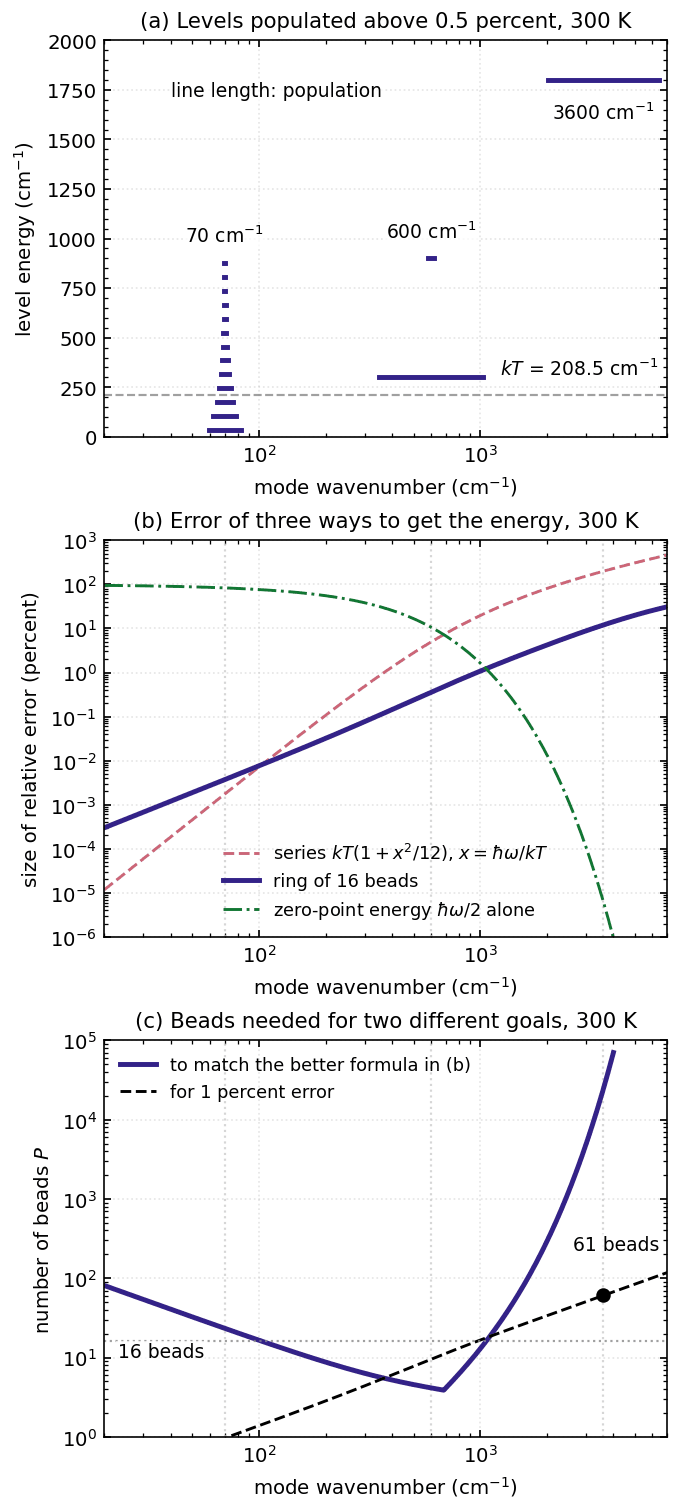

In a path-integral simulation, all modes usually share one bead number, so its cost is set by the stiffest. A single harmonic mode at 300 K, with primitive splitting and no sampling noise, shows what those beads buy in total vibrational energy.

Follow the dotted 16-bead line in (c). Between its two cuts with the solid curve, the ring beats both closed formulas. To the left, the high-temperature series wins; to the right, the zero-point energy alone does.

Now raise the line to 32 beads. The left cut moves to about half its wavenumber, but the right one advances by only about a fifth. With $x=\hbar\omega/kT$, the series error falls as $x^4/720$ against the ring's $x^2/(12P^2)$, so the lower limit scales as $1/P$. On the stiff side, the competitor's error is about $2e^{-x}$, and the upper limit grows only logarithmically.

Matching the zero-point formula is therefore a poor target for an O–H stretch near 3600 cm⁻¹: it would take over $10^4$ beads, while 1 percent takes 61. The ring earns its cost where no harmonic frequency can be assumed, though there the bead number needs its own convergence test.